# Tyablikov decoupling, Callen formula and the RPA Curie temperature

## Premises and conventions

Spins of quantum number $S$ sit on the $N$ sites $\mathbf R_i$ of a Bravais lattice with periodic boundaries. Spin operators are dimensionless, and $\hbar=1$ in the equations of motion. The Hamiltonian is

$$H=-\tfrac12\sum_{i,j}J_{ij}\,\mathbf S_i\cdot\mathbf S_j-h\sum_i S_i^z ,\qquad J_{ii}=0,\quad J_{ij}=J_{ji}\ge 0 .$$

The factor $\tfrac12$ means that each pair counts once, with energy $-J_{ij}\,\mathbf S_i\cdot\mathbf S_j$. The couplings depend on $\mathbf R_i-\mathbf R_j$ alone, have finite range and connect the whole lattice. The field energy $h>0$ is taken to zero after $N\to\infty$. Further,

- $J_{\mathbf k}=\sum_i J_{ij}\,e^{-i\mathbf k\cdot(\mathbf R_i-\mathbf R_j)}$, which is real because $J_{ij}=J_{ji}$, and $\gamma_{\mathbf k}=J_{\mathbf k}/J_0$;
- $\sigma=\langle S_i^z\rangle$, the same on every site, and $\beta=1/kT$;
- $\langle\dots\rangle_{\mathbf k}$ is the average over the Brillouin zone.

**Tyablikov decoupling (the RPA premise).** For $l\ne i$ and any operator $B_j$ of site $j$,

$$\langle B_j\,S_l^z(t)\,S_i^+(t)\rangle\;\to\;\sigma\,\langle B_j\,S_i^+(t)\rangle ,$$

for real $t$ and for its continuation to $0\le\operatorname{Im}t\le\beta$.

## Results

**1. Spectrum and occupation.**
$$E_{\mathbf k}=h+\sigma\,(J_0-J_{\mathbf k}),\qquad \Phi=\Big\langle\frac{1}{e^{\beta E_{\mathbf k}}-1}\Big\rangle_{\mathbf k}.$$

**2. Callen formula.**
$$\sigma=\frac{(S-\Phi)(1+\Phi)^{2S+1}+(S+1+\Phi)\,\Phi^{2S+1}}{(1+\Phi)^{2S+1}-\Phi^{2S+1}} .$$

**3. Curie temperature** of a three-dimensional lattice:
$$kT_c=\frac{J_0\,S(S+1)}{3F},\qquad F=\Big\langle\frac1{1-\gamma_{\mathbf k}}\Big\rangle_{\mathbf k}.$$
For $z$ nearest neighbours with coupling $J$, $J_0=zJ$. The cubic values are $F=$ 1.516 (simple cubic), 1.393 (body-centred) and 1.345 (face-centred).

**4. Layered lattice.** For square layers stacked site above site, with coupling $J$ in the layer and $J'$ between layers,
$$kT_c\simeq\frac{4\pi J\,S(S+1)}{3\ln(32J/J')}\qquad (J'/J\to0).$$

## Proof of result 1

For different sites, the symmetry of $J_{lm}$ allows the exchange term to be written as $-\tfrac12\sum_{l,m}J_{lm}(S_l^zS_m^z+S_l^+S_m^-)$. With $[S_i^+,S_l^z]=-\delta_{il}S_i^+$ and $[S_i^+,S_m^-]=2\delta_{im}S_i^z$,

$$[S_i^+,H]=hS_i^++\sum_l J_{il}\,(S_l^zS_i^+-S_i^zS_l^+).$$

Let $C_i(t)=\langle B_jS_i^+(t)\rangle$. Since $i\,dS_i^+/dt=[S_i^+,H]$, the decoupling gives

$$i\,\frac{dC_i}{dt}=hC_i+\sigma\sum_lJ_{il}\,(C_i-C_l).$$

The transform $C_{\mathbf k}=\sum_ie^{-i\mathbf k\cdot(\mathbf R_i-\mathbf R_j)}C_i$ turns the sum over $l$ into a product, so $i\,dC_{\mathbf k}/dt=E_{\mathbf k}C_{\mathbf k}$ with the stated $E_{\mathbf k}$, and $C_{\mathbf k}(t)=e^{-iE_{\mathbf k}t}C_{\mathbf k}(0)$.

Cyclic invariance of the trace gives $\langle A\,B\rangle=\langle B\,A(i\beta)\rangle$ for the thermal average. Applied to $A=\sum_ie^{-i\mathbf k\cdot(\mathbf R_i-\mathbf R_j)}S_i^+$ and $B=B_j$, it yields $\langle AB_j\rangle=e^{\beta E_{\mathbf k}}C_{\mathbf k}(0)$. Subtract $\langle B_jA\rangle=C_{\mathbf k}(0)$. Operators on different sites commute, so the term $i=j$ alone remains in the commutator:

$$(e^{\beta E_{\mathbf k}}-1)\,C_{\mathbf k}(0)=\langle[S_j^+,B_j]\rangle .$$

For $\sigma\ge0$ every $E_{\mathbf k}$ is positive, because $J_{ij}\ge0$ implies $J_{\mathbf k}\le J_0$. Division and averaging over $\mathbf k$ give

$$\langle B_jS_j^+\rangle=\Phi\,\langle[S_j^+,B_j]\rangle. \tag{A}$$

## Proof of result 2

Let $|m\rangle$ be the eigenstates of $S_j^z$, $p_m$ their occupation probabilities, and $S_j^+|m\rangle=c_m|m+1\rangle$ with $c_m=\sqrt{S(S+1)-m(m+1)}$. Choose $B_j=|m\rangle\langle m+1|$ for $-S\le m\le S-1$. Then

$$B_jS_j^+=c_m|m\rangle\langle m|,\qquad S_j^+B_j=c_m|m+1\rangle\langle m+1| .$$

Since $c_m>0$, (A) becomes $p_m=\Phi(p_{m+1}-p_m)$, or

$$\frac{p_m}{p_{m+1}}=w,\qquad w=\frac{\Phi}{1+\Phi}.$$

The probabilities form a geometric sequence. With $n=S-m$ and $M=2S+1$, the weights are $w^n$ for $n=0,\dots,2S$, and their sum is $Z=(1-w^M)/(1-w)$. Hence

$$\langle n\rangle=w\frac{d\ln Z}{dw}=\frac{w}{1-w}-\frac{Mw^M}{1-w^M}
=\Phi-\frac{(2S+1)\,\Phi^{2S+1}}{(1+\Phi)^{2S+1}-\Phi^{2S+1}} .$$

Putting $\sigma=S-\langle n\rangle$ over the common denominator gives the Callen formula.

**Limit of large $\Phi$.** Write $w=e^{-x}$, so $p_m\propto e^{xm}$ and $x=\ln(1+1/\Phi)$. Then $d\sigma/dx$ is the variance of $m$, which is positive. So $\sigma$ falls steadily from $S$ to $0$ as $\Phi$ grows from $0$ to $\infty$. At $x=0$ all $m$ are equally likely, and the variance is $S(S+1)/3$. Since $x\Phi\to1$,

$$\lim_{\Phi\to\infty}\sigma\,\Phi=\frac{S(S+1)}3. \tag{B}$$

## Proof of result 3

Let $h\to0$. In three dimensions $J_0-J_{\mathbf k}$ vanishes quadratically at $\mathbf k=0$ and is positive elsewhere in the zone, so $F$ is finite. For each $\sigma$ between $0$ and $S$, the Callen formula fixes one $\Phi$. At fixed $\sigma$ the occupation average rises steadily with $T$ from $0$ to $\infty$, so exactly one temperature $T(\sigma)$ belongs to $\sigma$. The Curie temperature is $T_c=\lim_{\sigma\to0^+}T(\sigma)$.

For $y>0$, the inequalities $e^y-1\ge y$ and $\tanh(y/2)\le y/2$ give

$$\frac1y-\frac12\;\le\;\frac1{e^y-1}\;\le\;\frac1y .$$

Set $y=\beta\sigma J_0(1-\gamma_{\mathbf k})$, average over $\mathbf k$ and multiply by $\sigma$:

$$\sigma\Phi\;\le\;\frac{kT(\sigma)\,F}{J_0}\;\le\;\sigma\Phi+\frac{\sigma}{2}.$$

As $\sigma\to0$, $\Phi\to\infty$, and by (B) both bounds tend to $S(S+1)/3$. This proves result 3.

## Lattice averages

Two tools suffice. For $A>|B|$,
$$\frac1{2\pi}\int_0^{2\pi}\frac{dv}{A-B\cos v}=\frac1{\sqrt{A^2-B^2}},$$
and $K(m)=\int_0^{\pi/2}d\theta/\sqrt{1-m\sin^2\theta}$ is the complete elliptic integral of parameter $m$.

**Layered and simple cubic lattices.** Let $x,y,\zeta$ be the phases $\mathbf k\cdot\mathbf a_i$ along the three lattice vectors $\mathbf a_i$, and $\eta=J'/J$. Then

$$J_0-J_{\mathbf k}=2J\,[\,2-\cos x-\cos y+\eta(1-\cos\zeta)\,].$$

Define $R(d)$ as the average of $1/(2+d-\cos x-\cos y)$ over $x$ and $y$. With $x=u+v$, $y=u-v$, one has $\cos x+\cos y=2\cos u\cos v$, and uniform $u,v$ give uniform $x,y$. The average over $v$ leaves

$$R(d)=\frac2\pi\int_0^{\pi/2}\frac{du}{\sqrt{s+4\sin^2u}}=\frac{2}{\pi\sqrt s}\,K\!\left(-\frac4s\right),\qquad s=d(d+4).$$

Therefore

$$G(\eta)=\Big\langle\frac{J}{J_0-J_{\mathbf k}}\Big\rangle_{\mathbf k}=\frac1{2\pi}\int_0^\pi R\big(2\eta\sin^2(\zeta/2)\big)\,d\zeta,\qquad kT_c=\frac{J\,S(S+1)}{3\,G(\eta)} .$$

Here $J_0=(4+2\eta)J$, so $F=(4+2\eta)\,G(\eta)$. The simple cubic lattice has $\eta=1$ and $F=6\,G(1)$.

**Body-centred cubic.** With phases $x,y,\zeta$ equal to half the cubic lattice constant times the components of $\mathbf k$, $\gamma=\cos x\cos y\cos\zeta$. Averaging over $x$ and then $y$ gives

$$F=\frac4{\pi^2}\int_0^{\pi/2}\frac{K(-\cot^2\zeta)}{\sin\zeta}\,d\zeta .$$

**Face-centred cubic.** With the same phases, $3\gamma=\cos x\cos y+\cos y\cos\zeta+\cos\zeta\cos x$. Averaging over $\zeta$ and setting $a=x/2$, $b=y/2$ gives

$$F=\frac3{\pi^2}\int_0^{\pi/2}\!\!\int_0^{\pi/2}\frac{da\,db}{\sqrt{(\sin^2a+\cos^2a\sin^2b)(1-\sin^2a\sin^2b)}} .$$

In both cases the full periods of the three phases cover a whole number of Brillouin zones, so the averages agree. These integrals give the cubic values in result 3.

## Proof of result 4

Replacing $u$ by $\pi/2-u$ gives the equivalent form

$$R(d)=\frac{2}{\pi(2+d)}\,K(m),\qquad m=\frac{4}{(2+d)^2},\qquad 1-m=\frac{d(d+4)}{(2+d)^2}.$$

As $m\to1$, $K(m)=\tfrac12\ln[16/(1-m)]+o(1)$. Since $(1-m)/d\to1$ and $d\ln d\to0$,

$$R(d)=\frac1{2\pi}\ln\frac{16}{d}+o(1)\qquad(d\to0).$$

In $G(\eta)$ the argument satisfies $0\le d\le2\eta$, so the remainder vanishes uniformly as $\eta\to0$. The average of $\ln(1-\cos\zeta)$ over $\zeta$ is $-\ln2$. Hence

$$G(\eta)=\frac12\cdot\frac1{2\pi}\Big[\ln\frac{16}\eta+\ln2\Big]+o(1)=\frac1{4\pi}\ln\frac{32}{\eta}+o(1),$$

and insertion into $kT_c=J\,S(S+1)/(3G)$ gives result 4. Thus $T_c\to0$ logarithmically as $J'\to0$ at fixed $J$.

## Numerical illustration: a layered ferromagnet

Take a model ferromagnet of stacked square layers with assumed spin $S=\tfrac12$, assumed in-plane coupling $J=$ 2 meV and assumed interlayer coupling $J'=$ 0.002 meV. The ratio is $\eta=$ 0.00100.

The lattice integral gives $G(\eta)=$ 0.8253, and with $S(S+1)/3=\tfrac14$,

$$T_c=\frac{J}{4k\,G(\eta)}=7.030\ \text{K}.$$

The logarithmic law gives

$$T_c\simeq\frac{\pi J}{k\ln(32J/J')}=7.029\ \text{K},$$

which differs from the integral result by 0.020 percent.

If $J'$ is made ten times smaller at fixed $J$, the integral gives $T_c=$ 5.752 K. The tenfold reduction of the interlayer coupling lowers the model's Curie temperature by 18.2 percent.

The logarithmic law drops visibly below the lattice integral as $J'$ approaches $J$, while at weak interlayer coupling the two curves merge. Both give $T_c$ as a function of $J'$ for $S=\tfrac12$ and fixed $J=$ 2 meV. At the right edge, where $J'=J$ and the lattice is simple cubic, the law is too low by 8.4 percent.

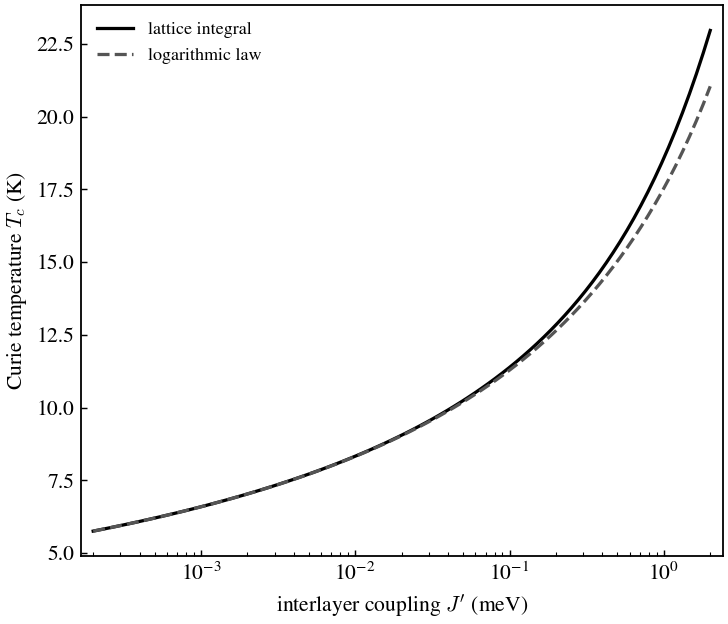

